# Fluorination mass-gain ratio from a quartz microbalance

## Problem

An Al₂O₃ film on one face of a quartz crystal microbalance is etched in cycles. Each cycle consists of an exposure to HF, which converts oxide to AlF₃, and an exposure to trimethylaluminium (TMA), which removes fluoride. Take the two reactions to be

$$\mathrm{Al_2O_3(s)+6\,HF(g)\rightarrow 2\,AlF_3(s)+3\,H_2O(g)},$$

$$\mathrm{AlF_3(s)+2\,Al(CH_3)_3(g)\rightarrow 3\,AlF(CH_3)_2(g)}.$$

Each exposure is followed by a purge, and the frequency is read after each purge at the same temperature and pressure. The film is laterally uniform and moves rigidly with the face of the crystal. All frequency changes are attributed to changes of mass.

Call a cycle *ideal* if the HF step fully converts a layer of oxide to AlF₃, the TMA step removes all of that fluoride, and no other species stays on the surface.

**Data**

- The crystal is modelled as a lossless elastic plate in its fundamental thickness-shear mode, with unloaded frequency $f_0$ = 6 MHz. Its assumed density is $\rho_q$ = 2650 kg/m³ and its assumed shear modulus is $\mu_q$ = 30 GPa.
- The model film has an initial thickness $t_0$ = 50 nm and an assumed density $\rho$ = 3.0 g/cm³. Results that rest on these assumed parameters belong to the model.
- The atomic masses are $m_{\mathrm{Al}}$ = 26.982 amu, $m_{\mathrm O}$ = 15.999 amu and $m_{\mathrm F}$ = 18.998 amu.
- Corundum, the crystalline Al₂O₃ considered in part (c), has the lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (compiled values listed by Lallet, 2009; room temperature presumed). Take its hexagonal cell to contain 12 Al atoms.

The table gives made-up readings for four runs. Each entry is the frequency after the step minus the frequency before it, and is uncertain by at most $w$ = 0.02 Hz.

| Run | Cycle recorded | $\Delta f_{\mathrm{HF}}$ (Hz) | $\Delta f_{\mathrm{TMA}}$ (Hz) |
|---|---|---|---|
| A | repeating cycle | −0.88 | +2.25 |
| B | repeating cycle | −1.31 | +3.36 |
| C | first cycle on fluoride-free oxide | −1.10 | +2.25 |
| D | repeating cycle | −0.55 | +1.92 |

**Questions**

(a) Derive the relation between frequency shift and mass change per unit area. Find the mass gain $G$ in the HF step and the mass loss $L$ in the TMA step for each run.

(b) Derive the ratio $G/L$ for an ideal cycle and show that it is independent of the etch depth. Which runs are consistent with it?

(c) Treating runs A and B as ideal, find the etch per cycle and the number of Al atoms removed per unit area. What etch per cycle would the readings of run A imply for a corundum film?

(d) In run C, suppose that each HF step brings the fluoride to the same saturated amount and that each TMA step removes a fraction $\eta$ of the fluoride present. Find $\eta$ and predict the later cycles.

(e) In run D, suppose that conversion and removal are complete, but each TMA step leaves an adsorbed layer that the next HF step removes. Find the mass of this layer per unit area and the etch per cycle.

## Solution

Masses per unit area are used throughout. The gain $G$ and the loss $L$ are both counted as positive, so the net loss in a cycle is $L-G$.

### (a) From frequency to mass

Let the plate occupy $0\le z\le d$, with the film of mass $\sigma$ per unit area at $z=d$. The displacement $u(z,t)$ parallel to the faces obeys

$$\rho_q\frac{\partial^2u}{\partial t^2}=\mu_q\frac{\partial^2u}{\partial z^2}.$$

The face $z=0$ is free of stress, so $\partial u/\partial z=0$ there. A standing wave that meets this condition is

$$u=u_0\cos kz\,\cos\omega t,\qquad \omega=vk,\qquad v=\sqrt{\mu_q/\rho_q}.$$

The plate exerts on the film a force $-\mu_q\,\partial u/\partial z$ per unit area. Newton's second law for the film gives

$$-\sigma\omega^2\cos kd=\mu_qk\sin kd .$$

With $x=kd$ and $\omega^2=\mu_qk^2/\rho_q$ this becomes

$$\tan x=-\varepsilon x,\qquad \varepsilon=\frac{\sigma}{\rho_qd}. \tag{1}$$

For the unloaded plate the fundamental root is $x=\pi$, so $f_0=v/2d$, and for the loaded plate $f/f_0=x/\pi$. Put $x=\pi-\delta$. Equation (1) then reads $\tan\delta=\varepsilon(\pi-\delta)$. Since $\tan\delta=\delta+O(\delta^3)$, we get $\delta=\pi\varepsilon/(1+\varepsilon)+O(\varepsilon^3)$, and hence

$$f=f_0\left[1-\varepsilon+\varepsilon^2+O(\varepsilon^3)\right].$$

The linear term is the Sauerbrey relation,

$$\Delta f=-S\,\Delta\sigma,\qquad S=\frac{f_0}{\rho_qd}=\frac{2f_0^2}{\sqrt{\rho_q\mu_q}}. \tag{2}$$

The data give $v$ = 3360 m/s, $d=v/2f_0$ = 0.280 mm and $\rho_qd$ = 0.07430 g/cm². Therefore

$1/S$ = (0.07430 g/cm²)/(6 MHz) = **12.38 ng/(cm² Hz)**.

The quadratic term multiplies the slope $df/d\sigma$ by $1-2\varepsilon$. For the initial film, $\sigma=\rho t_0$ and $\varepsilon$ = 2.02 × 10⁻⁴, so the slope changes by 0.040 %. This is smaller than the relative uncertainty of any reading in the table, and we use Eq. (2) as it stands:

$$G=-\frac{\Delta f_{\mathrm{HF}}}{S},\qquad L=\frac{\Delta f_{\mathrm{TMA}}}{S}.$$

| Run | $G$ (ng/cm²) | $L$ (ng/cm²) | $L-G$ (ng/cm²) |
|---|---|---|---|
| A | 10.90 | 27.86 | 16.97 |
| B | 16.22 | 41.61 | 25.39 |
| C | 13.62 | 27.86 | 14.24 |
| D | 6.81 | 23.78 | 16.97 |

### (b) The ratio for an ideal cycle

Fluorination conserves the Al atoms in the solid, so both compounds are counted per Al atom, the oxide as $\mathrm{AlO_{3/2}}$ and the fluoride as $\mathrm{AlF_3}$. Their masses per Al atom are

$M_{\mathrm{ox}}=m_{\mathrm{Al}}+\tfrac32m_{\mathrm O}$ = 50.98 amu,

$M_{\mathrm F}=m_{\mathrm{Al}}+3m_{\mathrm F}$ = 83.98 amu.

Let the HF step convert oxide to a depth $h$. The number of Al atoms per unit area in this layer is

$$N=\frac{\rho h}{M_{\mathrm{ox}}}. \tag{3}$$

The HF step replaces a mass $NM_{\mathrm{ox}}$ of oxide by a mass $NM_{\mathrm F}$ of fluoride. The TMA step removes that fluoride, and the atoms brought in by TMA leave again in the gaseous product. Thus

$$G=N(M_{\mathrm F}-M_{\mathrm{ox}}),\qquad L=NM_{\mathrm F}. \tag{4}$$

The gas balance confirms the gain: per Al atom, three HF molecules arrive and $\tfrac32$ H₂O molecules leave. The hydrogen cancels, which leaves $3m_{\mathrm F}-\tfrac32m_{\mathrm O}=M_{\mathrm F}-M_{\mathrm{ox}}$.

On dividing the two expressions in Eq. (4), $N$ cancels, and with it the depth and the density:

$$\boxed{\frac GL=R_0=1-\frac{M_{\mathrm{ox}}}{M_{\mathrm F}}} \tag{5}$$

Molar masses per mole of Al give the same ratio, because the Avogadro constant cancels. Numerically,

$R_0$ = 1 − (50.98 amu)/(83.98 amu) = **0.393**.

The ratio obtained from the readings is $R=G/L=|\Delta f_{\mathrm{HF}}|/\Delta f_{\mathrm{TMA}}$. The sensitivity $S$ cancels, so the comparison with $R_0$ needs none of the assumed parameters. The uncertainty of the readings confines the ratio to the interval

$$\frac{|\Delta f_{\mathrm{HF}}|-w}{\Delta f_{\mathrm{TMA}}+w}\le R\le\frac{|\Delta f_{\mathrm{HF}}|+w}{\Delta f_{\mathrm{TMA}}-w}.$$

| Run | $R$ | Interval | Position of the interval |
|---|---|---|---|
| A | 0.391 | 0.379 to 0.404 | contains $R_0$ |
| B | 0.390 | 0.382 to 0.398 | contains $R_0$ |
| C | 0.489 | 0.476 to 0.502 | above $R_0$ |
| D | 0.286 | 0.273 to 0.300 | below $R_0$ |

**Runs A and B are consistent with an ideal cycle; runs C and D are not.**

### (c) Etch per cycle

An ideal cycle begins and ends on bare oxide, so the converted depth $h$ is the etch per cycle. Subtracting the expressions in Eq. (4) and using Eq. (3) gives $L-G=NM_{\mathrm{ox}}=\rho h$, that is,

$$\boxed{h=\frac{L-G}{\rho}=\frac{\Delta f_{\mathrm{HF}}+\Delta f_{\mathrm{TMA}}}{S\rho}} \tag{6}$$

The density is that of the oxide, because the net effect of the cycle is to remove oxide. For the model film,

- run A: $h$ = (16.97 ng/cm²)/(3.0 g/cm³) = **0.0566 nm**;
- run B: $h$ = (25.39 ng/cm²)/(3.0 g/cm³) = **0.0846 nm**.

The readings contribute an uncertainty of at most $2w/(S\rho)$ = 0.0017 nm to each value. Run B etches 1.50 times as deep as run A, and both agree with the same ratio $R_0$, as Eq. (5) requires.

The number of Al atoms removed per unit area is $N=(L-G)/M_{\mathrm{ox}}$, with $M_{\mathrm{ox}}$ = 8.466 × 10⁻²³ g. This gives **2.00 nm⁻²** for run A and **3.00 nm⁻²** for run B. As a check on run A, the separate steps give $G/(M_{\mathrm F}-M_{\mathrm{ox}})$ = 1.99 nm⁻² and $L/M_{\mathrm F}$ = 2.00 nm⁻², both within 1 % of the value from the net loss.

For corundum, the base of the hexagonal cell is a rhombus of area $\tfrac{\sqrt3}{2}a^2$. The cell volume is $V=\tfrac{\sqrt3}{2}a^2c$ = 254.8 Å³, and the density is

$\rho_{\mathrm{cor}}$ = 12 × (50.98 amu)/(254.8 Å³) = 3.99 g/cm³.

The readings of run A would then mean

$h$ = (16.97 ng/cm²)/(3.99 g/cm³) = **0.0426 nm**.

The same mass loss corresponds to a smaller depth in the denser solid, while $N$ and $R$ are unchanged.

### (d) Incomplete removal

Let $N_s$ be the number of Al atoms per unit area bound as fluoride after any HF step. The first cycle starts without fluoride, so it converts $N_s$ atoms and removes $\eta N_s$:

$$G_1=N_s(M_{\mathrm F}-M_{\mathrm{ox}}),\qquad L_1=\eta N_sM_{\mathrm F},\qquad \frac{G_1}{L_1}=\frac{R_0}{\eta}. \tag{7}$$

For run C,

$\eta$ = 0.393/0.489 = **0.80**,

and $N_s=G_1/(M_{\mathrm F}-M_{\mathrm{ox}})$ = 2.49 nm⁻². The fluoride left behind has a mass per unit area $(1-\eta)N_sM_{\mathrm F}$ = 6.8 ng/cm².

Equation (7) gives the net loss of the first cycle as

$$L_1-G_1=N_sM_{\mathrm{ox}}-(1-\eta)N_sM_{\mathrm F},$$

which is the oxide consumed minus the fluoride retained. Applied to this cycle, Eq. (6) would return 0.0475 nm, less than the depth of oxide consumed, $N_sM_{\mathrm{ox}}/\rho$ = 0.0702 nm.

Every later cycle starts with $(1-\eta)N_s$ atoms per unit area already fluorinated. The HF step converts a further $\eta N_s$ to restore saturation, and the TMA step removes $\eta N_s$. From the second cycle on,

$$G=\eta N_s(M_{\mathrm F}-M_{\mathrm{ox}}),\qquad L=\eta N_sM_{\mathrm F},\qquad \frac GL=R_0 .$$

The predicted readings are $\Delta f_{\mathrm{HF}}=-SG$ = **-0.88 Hz** and $\Delta f_{\mathrm{TMA}}=SL$ = **+2.25 Hz**. The retained fluoride is now the same at the start and end of a cycle, so Eq. (6) applies again and gives $h=\eta N_sM_{\mathrm{ox}}/\rho$ = **0.0564 nm**.

These predicted readings agree with those of run A within $w$. A ratio $R_0$ in a repeating cycle therefore does not prove that the TMA step leaves bare oxide: it also results when equal numbers of Al atoms are converted and removed while a fixed amount of fluoride persists. In this model it is the first cycle on fluoride-free oxide that determines $\eta$.

### (e) An adsorbed layer

Let $\sigma_a$ be the mass per unit area of the layer left by the TMA step. Its removal lowers the gain in the HF step, and its formation lowers the loss in the TMA step:

$$G=N(M_{\mathrm F}-M_{\mathrm{ox}})-\sigma_a,\qquad L=NM_{\mathrm F}-\sigma_a. \tag{8}$$

Since $M_{\mathrm F}-M_{\mathrm{ox}}=R_0M_{\mathrm F}$, the combination $G-R_0L$ eliminates $N$ and equals $-(1-R_0)\sigma_a$. Hence

$$R=R_0-(1-R_0)\frac{\sigma_a}{L},\qquad \sigma_a=\frac{R_0L-G}{1-R_0}. \tag{9}$$

A positive $\sigma_a$ lowers the ratio below $R_0$, which is the direction found for run D. With its values,

$\sigma_a$ = (0.3929 × 23.78 ng/cm² − 6.81 ng/cm²)/0.6071 = **4.2 ng/cm²**.

The adsorbed mass cancels in the difference of the two expressions in Eq. (8), so $L-G=NM_{\mathrm{ox}}$ and Eq. (6) still holds:

$h$ = (16.97 ng/cm²)/(3.0 g/cm³) = **0.0566 nm**.

Run D thus has the same etch per cycle as run A, although its ratio is lower. Inferring the depth from the gain with the ideal-cycle relation $h=(1-R_0)G/(R_0\rho)$, which follows from Eqs. (5) and (6), would give the smaller and incorrect value 0.0351 nm. The net loss gives the etch per cycle in runs A, B and D and in the later cycles of run C, because in each of them the fluoride and the adsorbed mass return to their starting amounts at the end of the cycle.

Runs A and B lie on the ideal line of slope $R_0$ = 0.393 in the plot of gain $G$ against loss $L$, while run C lies above it and run D below it. Incomplete removal steepens the line for the first cycle to the slope $R_0/\eta$, Eq. (7), whereas an adsorbed layer keeps the slope and lowers the line by $(1-R_0)\sigma_a$, Eq. (9). These two lines are drawn with $\eta$ = 0.80 and $\sigma_a$ = 4.2 ng/cm², so they pass through runs C and D by construction.

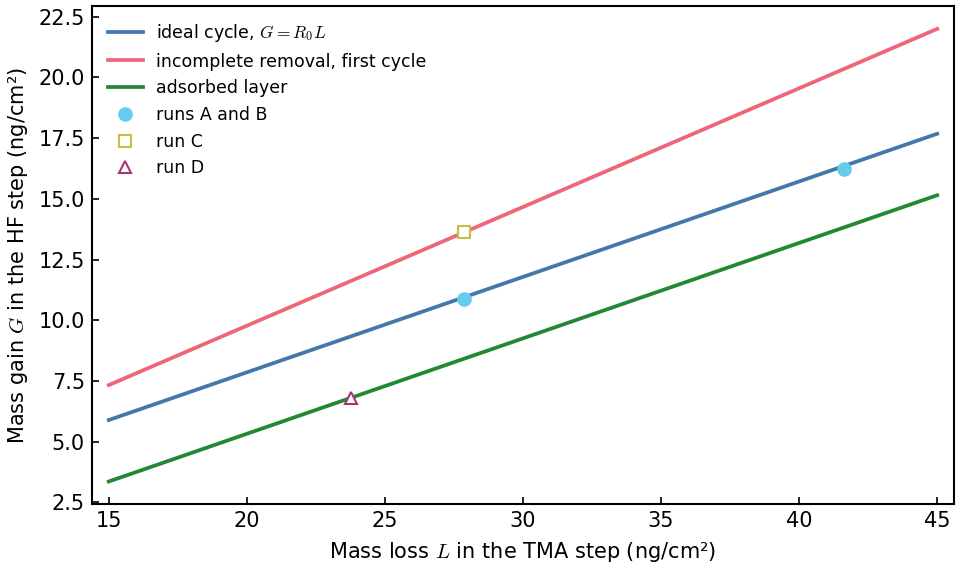

